Transition moments of binary overtones and combination bands

Conventions

A molecule in one electronic state vibrates in normal modes with harmonic wavenumbers ω_k. Each component of a degenerate mode has its own index. Energies are divided by hc, so that the Hamiltonian and all force constants are wavenumbers. The dimensionless normal coordinate is q_k = (2πcω_k/ħ)^(1/2) Q_k, where Q_k is the mass-weighted one, and ∂_k stands for ∂/∂q_k. The Hamiltonian is

H = Σ_k (ω_k/2)(−∂_k² + q_k²) + U,
U = λU₃ + λ²U₄ + …,   U₃ = (1/6) Σ_rsk φ_rsk q_r q_s q_k,   (1)

where U_n is the part of degree n of the potential. One Cartesian component of the dipole moment, in axes fixed to the molecule, is

μ = μ_e + λ Σ_k μ_k q_k + (λ²/2) Σ_rs μ_rs q_r q_s + … .   (2)

The sums run over all modes without restriction. Thus φ_rsk, μ_k and μ_rs are derivatives at the equilibrium geometry and are symmetric in their indices. The parameter λ counts powers of the displacement: a term of degree n carries λ^(n−2) in U and λ^n in μ. It is set to 1 in the final formulas, and "second order" means order λ² in the transition moment.

The ladder operators are defined by q_k = (b_k + b_k†)/√2, and the phases of the harmonic states by b_k|n_k⟩ = √n_k |n_k − 1⟩. The harmonic ground state is |0⟩. The symbol |f⟩ stands for a two-quantum state, either the combination |1_i 1_j⟩ with i ≠ j or the overtone |2_i⟩, for which j = i. Its harmonic excitation wavenumber is Ω = ω_i + ω_j. The real, normalised eigenstates of H that tend to |0⟩ and |f⟩ as λ → 0 are Ψ₀ and Ψ_f. Their energy difference is ν̃ = E_f − E₀, and the transition moment is M_f = ⟨Ψ₀|μ|Ψ_f⟩.

Three premises are used.

(a) The motion is governed by (1). Rotation and the vibrational angular momentum terms of the kinetic energy are left out.

(b) Eigenstates and energies are expanded as formal power series in λ.

(c) The harmonic level at Ω contains |f⟩ and no other state. In particular, Ω ≠ ω_k for every k. Problem 3 extends the result to a level of several two-quantum states.

Result

To second order the moments of a binary combination and of a first overtone are

M(1_i 1_j) = (1/2) [μ_ij + Σ_k φ_ijk μ_k ω_k/((ω_i + ω_j)² − ω_k²)],   (3)

M(2_i) = (1/(2√2)) [μ_ii + Σ_k φ_iik μ_k ω_k/(4ω_i² − ω_k²)].   (4)

The sums include k = i and k = j. The first term in each bracket is the electrical term, which comes from the curvature of the dipole function. The sum is the mechanical term, which comes from the cubic potential. It has a pole wherever Ω equals the wavenumber of a mode k with φ_ijk μ_k ≠ 0.

Problem 1. The electrical term

Show that ⟨0|q_k|f⟩ = 0 and that, for any symmetric array T_rs,

⟨0| (1/2) Σ_rs T_rs q_r q_s |f⟩ = C_f T_ij,   (5)

with C_f = 1/2 for a combination and C_f = 1/(2√2) for an overtone. Find the second-order moment for a harmonic potential.

Solution. A single coordinate changes the total number of quanta by one, so it cannot connect |f⟩ with |0⟩. A product of two coordinates can do so by removing both quanta, and the part of q_r q_s that does this is b_r b_s/2.

For a combination, b_i b_j|1_i 1_j⟩ = |0⟩, so ⟨0|q_i q_j|1_i 1_j⟩ = 1/2. The double sum contains this product twice, as (r, s) = (i, j) and as (j, i). The left side of (5) is therefore (1/2) × 2 × T_ij × (1/2) = T_ij/2.

For an overtone, b_i²|2_i⟩ = √2 |0⟩, so ⟨0|q_i²|2_i⟩ = 1/√2. The double sum contains q_i² once, and the left side of (5) is T_ii/(2√2).

With U = 0 the eigenstates are the harmonic ones. The constant and linear terms of (2) then contribute nothing, and (5) with T_rs = μ_rs gives the moment λ² C_f μ_ij. This is the electrical term of (3) and (4).

Problem 2. An identity for the matrix element of a coordinate

Show that the eigenstates of H satisfy, for every mode k,

(ν̃² − ω_k²) ⟨Ψ₀|q_k|Ψ_f⟩ = ω_k ⟨Ψ₀| ∂U/∂q_k |Ψ_f⟩.   (6)

Solution. Write V = Σ_k (ω_k/2) q_k² + U for the whole potential. The coordinate q_k commutes with V, and [∂_k², q_k] = 2∂_k. Hence

[H, q_k] = −ω_k ∂_k.

The derivative ∂_k commutes with the kinetic energy, and [V, ∂_k] = −∂V/∂q_k. A second commutator with H therefore gives

[H, [H, q_k]] = ω_k ∂V/∂q_k = ω_k² q_k + ω_k ∂U/∂q_k.

For any operator X, letting H act to the left and to the right gives

⟨Ψ₀|[H, X]|Ψ_f⟩ = (E₀ − E_f) ⟨Ψ₀|X|Ψ_f⟩.

Applied twice, this turns the matrix element of the double commutator into ν̃² ⟨Ψ₀|q_k|Ψ_f⟩. Moving the term in ω_k² to the left side yields (6). No expansion in λ has been made, so (6) holds at each order.

Problem 3. The second-order moments

Prove (3) and (4). Show that the next term of M_f is of order λ⁴, extend the result to a degenerate level of two-quantum states, and show that the relative sign of the electrical and mechanical terms does not depend on the signs chosen for the coordinates.

Solution. Because φ_rsk is symmetric, each of its three indices contributes equally to the derivative of U₃:

∂U₃/∂q_k = (1/2) Σ_rs φ_rsk q_r q_s.

The right side of (6) thus begins at order λ. At that order the eigenstates in it are the harmonic ones, and (5) with T_rs = φ_rsk gives λ ω_k C_f φ_ijk. On the left side, ν̃² − ω_k² tends to Ω² − ω_k², which is nonzero by premise (c). Division gives

⟨Ψ₀|q_k|Ψ_f⟩ = λ C_f φ_ijk ω_k/(Ω² − ω_k²) + O(λ²).   (7)

Now take the matrix element of (2) term by term. The constant μ_e drops out because Ψ₀ and Ψ_f are orthogonal. The linear term carries one factor λ and receives a second from (7). The quadratic term already carries λ², so it is evaluated with the harmonic states, as in Problem 1. The coefficient of λ² is

M_f = C_f [μ_ij + Σ_k φ_ijk μ_k ω_k/(Ω² − ω_k²)].   (8)

With C_f = 1/2 and Ω = ω_i + ω_j this is (3). With C_f = 1/(2√2) and Ω = 2ω_i it is (4). The quartic potential U₄ does not enter at this order.

No step required k to differ from i or j. For k = i the term in the bracket is φ_iij μ_i ω_i/[ω_j(2ω_i + ω_j)] for a combination and φ_iii μ_i/(3ω_i) for an overtone. These denominators are positive, so a pole requires a mode k other than i and j.

Order of the remainder. Let P be the operation that reverses all coordinates. By the way λ was assigned, P turns H(λ) into H(−λ) and μ(λ) into μ(−λ). It therefore maps each eigenstate of H(λ) onto an eigenstate of H(−λ) with the same energy. It leaves |0⟩ and |f⟩ unchanged, since both have an even number of quanta. Hence ν̃ and M_f are even in λ. It follows that ν̃ = Ω + O(λ²) and that the term of M_f following (8) is of order λ⁴.

Degenerate level. Suppose that the level at Ω contains several states |f_n⟩, all with two quanta. An eigenstate of H then tends to a normalised combination Σ_n x_n |f_n⟩. Equation (6) still holds, Ω is the same for all n, and each later step is linear in the limiting state. The second-order moment is therefore

M = Σ_n x_n M_n,   (9)

where M_n is given by (8) for the state |f_n⟩.

Signs. Reversing a coordinate q_k other than q_i and q_j reverses both φ_ijk and μ_k and leaves their product unchanged. Reversing q_i in a combination reverses μ_ij and every product φ_ijk μ_k, so the whole bracket changes sign. Reversing q_i in an overtone changes neither μ_ii nor any product φ_iik μ_k. In each case M_f² and the relative sign of the two terms stay the same.

Problem 4. The two parts of the mechanical term

Let k differ from i and j, and define the fundamental moment m_k = μ_k/√2 and the coupling W = C_f φ_ijk/√2. Show from the perturbed wavefunctions that mode k contributes to (8) the amount

W m_k/(Ω − ω_k) − W m_k/(Ω + ω_k),   (10)

where the first part comes from the upper state and the second from the ground state.

Solution. In first-order Rayleigh–Schrödinger theory, a harmonic state |n⟩ acquires each other state |n′⟩ with the coefficient λ⟨n′|U₃|n⟩ divided by the harmonic energy of |n⟩ minus that of |n′⟩.

The operator μ_k q_k connects |0⟩ with the single state |1_k⟩. Since mode k is unexcited in |f⟩, it connects |f⟩ with the single state |f, 1_k⟩, which has one added quantum in mode k. Both matrix elements equal m_k. Two coefficients are therefore needed: that of |1_k⟩ in Ψ_f and that of |f, 1_k⟩ in Ψ₀.

In both cases U₃ has to change mode k by one quantum and to remove or create the two quanta of |f⟩. The part of U₃ that does so is q_k × (1/2) Σ_rs φ_rsk q_r q_s, with r and s different from k. The factor q_k gives 1/√2, and the other factor gives C_f φ_ijk by (5). Thus

⟨1_k|U₃|f⟩ = ⟨f, 1_k|U₃|0⟩ = W.

Explicitly, W = φ_ijk/(2√2) for a combination and W = φ_iik/4 for an overtone.

The coefficient of |1_k⟩ in Ψ_f is λW/(Ω − ω_k), and that of |f, 1_k⟩ in Ψ₀ is −λW/(Ω + ω_k). Multiplying each by λm_k and adding gives λ² times (10). Since

1/(Ω − ω_k) − 1/(Ω + ω_k) = 2ω_k/(Ω² − ω_k²)

and 2W m_k = C_f φ_ijk μ_k, expression (10) equals the k term of (8). The pole belongs to the upper-state part. The ground-state part has a positive denominator and remains finite.

Problem 5. The pole at a Fermi resonance

Let the detuning δ = Ω − ω_k from one mode k approach zero, with W ≠ 0. Set λ = 1 and remove the pole from (8) by defining M* = M_f − W m_k/δ. Consider the two-state model with basis |f⟩ and |1_k⟩, diagonal energies Ω and ω_k, off-diagonal element W, and moments M* and m_k from the ground state. Show that its eigenstates A and B have the moments

M_A = M* cos θ + m_k sin θ,   M_B = m_k cos θ − M* sin θ,
tan 2θ = 2W/δ,   |θ| ≤ π/4,   (11)

that these are finite at δ = 0, and that (8) is the expansion of M_A through first order in W/δ.

Solution. Take the orthonormal states

|A⟩ = cos θ |f⟩ + sin θ |1_k⟩,   |B⟩ = −sin θ |f⟩ + cos θ |1_k⟩.

The element of the model Hamiltonian between them is W cos 2θ − (δ/2) sin 2θ. It vanishes for the angle in (11), and the bound on θ makes |A⟩ the state in which |f⟩ has at least half the weight. The two energies are

(Ω + ω_k)/2 ± (1/2)√(δ² + 4W²),

so their separation is at least 2|W|. A moment is linear in the upper state, which gives M_A and M_B as stated. Squaring and adding,

M_A² + M_B² = M*² + m_k².

The mixing redistributes a fixed sum of squared moments, so neither moment can diverge. At δ = 0 the angle is ±π/4, and the moments are (M* ± m_k)/√2 and (m_k ∓ M*)/√2.

For |2W/δ| < 1 the angle θ = (1/2) arctan(2W/δ) has a convergent power series in W/δ. It gives sin θ = W/δ + O((W/δ)³) and cos θ = 1 + O((W/δ)²), so that

M_A = M* + m_k W/δ + O((W/δ)²).

The first two terms add up to M_f. The pole of (8) thus arises from replacing the bounded amplitude sin θ by the first term W/δ of its series.

Problem 6. The ν₄ + ν₅ level of a linear molecule HCCH

Take C₂H₂ as a linear centrosymmetric chain along z. Its seven vibrational coordinates are the symmetric stretches q₁ and q₂, the antisymmetric stretch q₃, the trans bend (q_4x, q_4y) and the cis bend (q_5x, q_5y). Let the harmonic level at Ω = ω₄ + ω₅ consist of the four states |αβ⟩, with one quantum in component α of the trans bend and one in component β of the cis bend, where α and β are x or y. Show that the limiting eigenstates are

Σu⁺: (|xx⟩ + |yy⟩)/√2,
Σu⁻: (|xy⟩ − |yx⟩)/√2,
Δu: (|xx⟩ − |yy⟩)/√2 and (|xy⟩ + |yx⟩)/√2.   (12)

Show that the Σu⁻ and Δu moments vanish and that the Σu⁺ moment lies along z and equals

M = (1/√2) [μ₄₅ + φ₃₄₅ μ₃ ω₃/(Ω² − ω₃²)].   (13)

Here μ₃ = ∂μ^z/∂q₃, μ₄₅ = ∂²μ^z/∂q_4x∂q_5x and φ₃₄₅ = ∂³V/∂q₃∂q_4x∂q_5x, taken at equilibrium with λ = 1.

Solution. The point group D∞h is generated by three kinds of operation. A rotation by χ about z leaves the stretches unchanged and turns each bending pair like (x, y). The reflection in the xz plane reverses q_4y and q_5y. The inversion reverses q₃, q_5x and q_5y and leaves the other coordinates unchanged.

Since |αβ⟩ = 2 q_4α q_5β |0⟩, the four states transform like the products q_4α q_5β, all of which are odd under inversion. The combination

S = q_4x q_5x + q_4y q_5y

is unchanged by rotation and reflection, so its species is Σu⁺. The combination q_4x q_5y − q_4y q_5x is unchanged by rotation and reversed by reflection, so it is Σu⁻. The remaining pair, q_4x q_5x − q_4y q_5y and q_4x q_5y + q_4y q_5x, turns through the angle 2χ and forms Δu; its members are even and odd under the reflection. H has the symmetry of the molecule and cannot mix these four combinations, which proves (12).

Next consider the dipole function. The rotation by π about z leaves every product q_4α q_5β unchanged but reverses μ^x and μ^y, so these two components contain no such product. The component μ^z has the species Σu⁺. Among the linear terms it contains q₃, and among the products q_4α q_5β it contains S:

μ^z = λ μ₃ q₃ + λ² μ₄₅ S + … .

A cubic term q_4α q_5β q_k of the potential has to be invariant. The rotation by π excludes a bending coordinate as q_k, and the inversion excludes q₁ and q₂. This leaves q₃, which is Σu⁺ and must be multiplied by S. The relevant part of U₃ is therefore φ₃₄₅ q₃ S, and the sum over k in (3) reduces to k = 3. Since μ^x and μ^y have no term linear in q₃, their mechanical terms vanish along with their electrical terms.

For the z component, (3) gives zero for |xy⟩ and |yx⟩, and it gives half the bracket of (13) for each of |xx⟩ and |yy⟩. By (9) the two contributions add in Σu⁺, with the factor 2 × (1/√2) × (1/2) = 1/√2, which proves (13). They cancel in the first Δu component, and neither the second Δu component nor Σu⁻ contains them.

The same addition applies to the coupling with the stretching fundamental:

W = ⟨1₃|U₃|Σu⁺⟩ = 2 × (1/√2) × φ₃₄₅/(2√2) = φ₃₄₅/2.

With this W and m₃ = μ₃/√2, the mechanical term of (13) again has the form (10). The Σu⁺ state is the single one of its species in the level, so the argument of Problem 3 on the order of the remainder applies to it as well.

Problem 7. The moment of the C₂H₂ band ν₄ + ν₅ at 1328 cm⁻¹

The band position is given as 1328 cm⁻¹. Describe the molecule by the model of Problem 6 with the following assumed parameters, dipole quantities being in debye (D):

ω₄ = 600 cm⁻¹
ω₃ = 3400 cm⁻¹
φ₃₄₅ = 900 cm⁻¹
μ₃ = 0.14 D
μ₄₅ = −0.04 D

Assume also that ω₁ and ω₂ lie above the band. The numbers below are results for this model. Find the transition moment, divide it into its parts, and compare it with the two-state value (11).

Solution. The moment is M = −0.0592 D, directed along the molecular axis. It is obtained as follows.

Because ν̃ = Ω + O(λ²), using the band position for Ω changes M at order λ⁴, beyond the order kept. Put Ω = 1328 cm⁻¹, so that ω₅ = Ω − ω₄ = 728 cm⁻¹. All three stretches lie above Ω, and the bends satisfy 2ω₄ < Ω < 2ω₅ and 3ω₄ > Ω. The level therefore consists of the four states of Problem 6, and (13) applies.

The dimensionless factor that multiplies μ₃ in (13) is

φ₃₄₅ ω₃/(Ω² − ω₃²) = −0.312.

It is negative because φ₃₄₅ is positive and the band lies below the stretching fundamental. The two terms of the moment are

M_el = μ₄₅/√2 = −0.0283 D,
M_mech = φ₃₄₅ μ₃ ω₃/[√2 (Ω² − ω₃²)] = −0.0309 D.

They have the same sign, and their sum is M = −0.0592 D.

For the division (10), the coupling is W = 450 cm⁻¹, the fundamental moment is m₃ = 0.0990 D, and the detuning is δ = Ω − ω₃ = -2072 cm⁻¹. The upper state contributes W m₃/δ = −0.0215 D and the ground state contributes −W m₃/(Ω + ω₃) = −0.00942 D. The ground-state share of the mechanical term is (ω₃ − Ω)/(2ω₃) = 30.5%, independent of φ₃₄₅ and μ₃.

The ratio |2W/δ| = 0.434 is below 1, so the series of Problem 5 converges. The two-state model has sin θ = −0.203 in place of W/δ = −0.217. With M* = −0.0377 D, equation (11) gives M_A = −0.0571 D, against −0.0592 D from (13).

Problem 8. The intensity of the band

For randomly oriented molecules in the vibrational ground state, with rotational structure left out, the golden rule for electric dipole absorption gives the molar band intensity

𝒜 = N_A ∫ σ dν̃ = 2π² N_A ν̃ M²/(3ε₀hc).   (14)

Here σ is the absorption cross-section, integrated over wavenumber across the band, N_A is the Avogadro constant and ε₀ the vacuum permittivity. On the right, ν̃ is the band position and M is the magnitude of the moment. For the model of Problem 7, find the intensity of ν₄ + ν₅, compare it with that of ν₃, and determine how it depends on μ₄₅.

Solution. The intensity is 𝒜 = 11.7 km/mol, all of it in the Σu⁺ component.

With ν̃ in cm⁻¹ and M in D, equation (14) reads 𝒜 = 2.507 ν̃ M² km/mol. The moments add before they are squared, so M² = M_el² + M_mech² + 2 M_el M_mech. The three contributions are

electrical term squared: 2.66 km/mol
mechanical term squared: 3.18 km/mol
cross term: 5.82 km/mol
sum: 11.7 km/mol

In lowest order the fundamental ν₃ has the moment m₃ and the wavenumber ω₃, which give 83.5 km/mol. The ratio of the combination band to this fundamental is ΩM²/(ω₃m₃²) = 0.140.

By (13) and (14) the intensity is a parabola in μ₄₅. It vanishes at

μ₄₅ = −φ₃₄₅ μ₃ ω₃/(Ω² − ω₃²) = 0.0437 D,

where the electrical and mechanical terms cancel. Reversing the sign of the assumed μ₄₅, with the other parameters fixed, reverses the cross term. The moment then becomes −0.00264 D and the intensity 0.0232 km/mol, lower by a factor of 500.

Conversely, a nonzero intensity fixes M² and leaves the sign of M open. For known φ₃₄₅, μ₃ and wavenumbers it therefore admits two values of μ₄₅, placed symmetrically about the zero of the parabola. In this model, μ₄₅ = −0.04 D and μ₄₅ = 0.127 D both give the band at 1328 cm⁻¹ the intensity 11.7 km/mol.

The plot below shows the intensity (14) against μ₄₅, with and without the cross term, for φ₃₄₅ = 900 cm⁻¹, μ₃ = 0.14 D and the wavenumbers of Problem 7. The full parabola touches zero at μ₄₅ = 0.0437 D and reaches 11.7 km/mol at the two marked points on either side. Without the cross term the intensity would be symmetric about μ₄₅ = 0 and would never fall below the mechanical contribution of 3.18 km/mol.

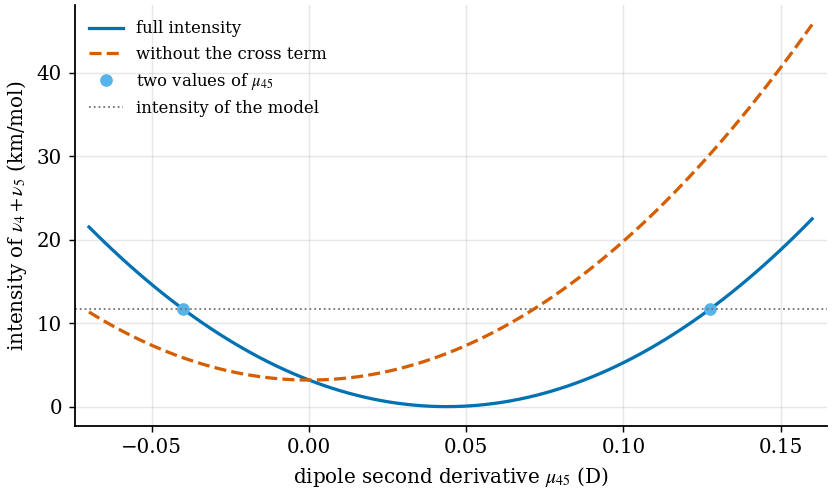

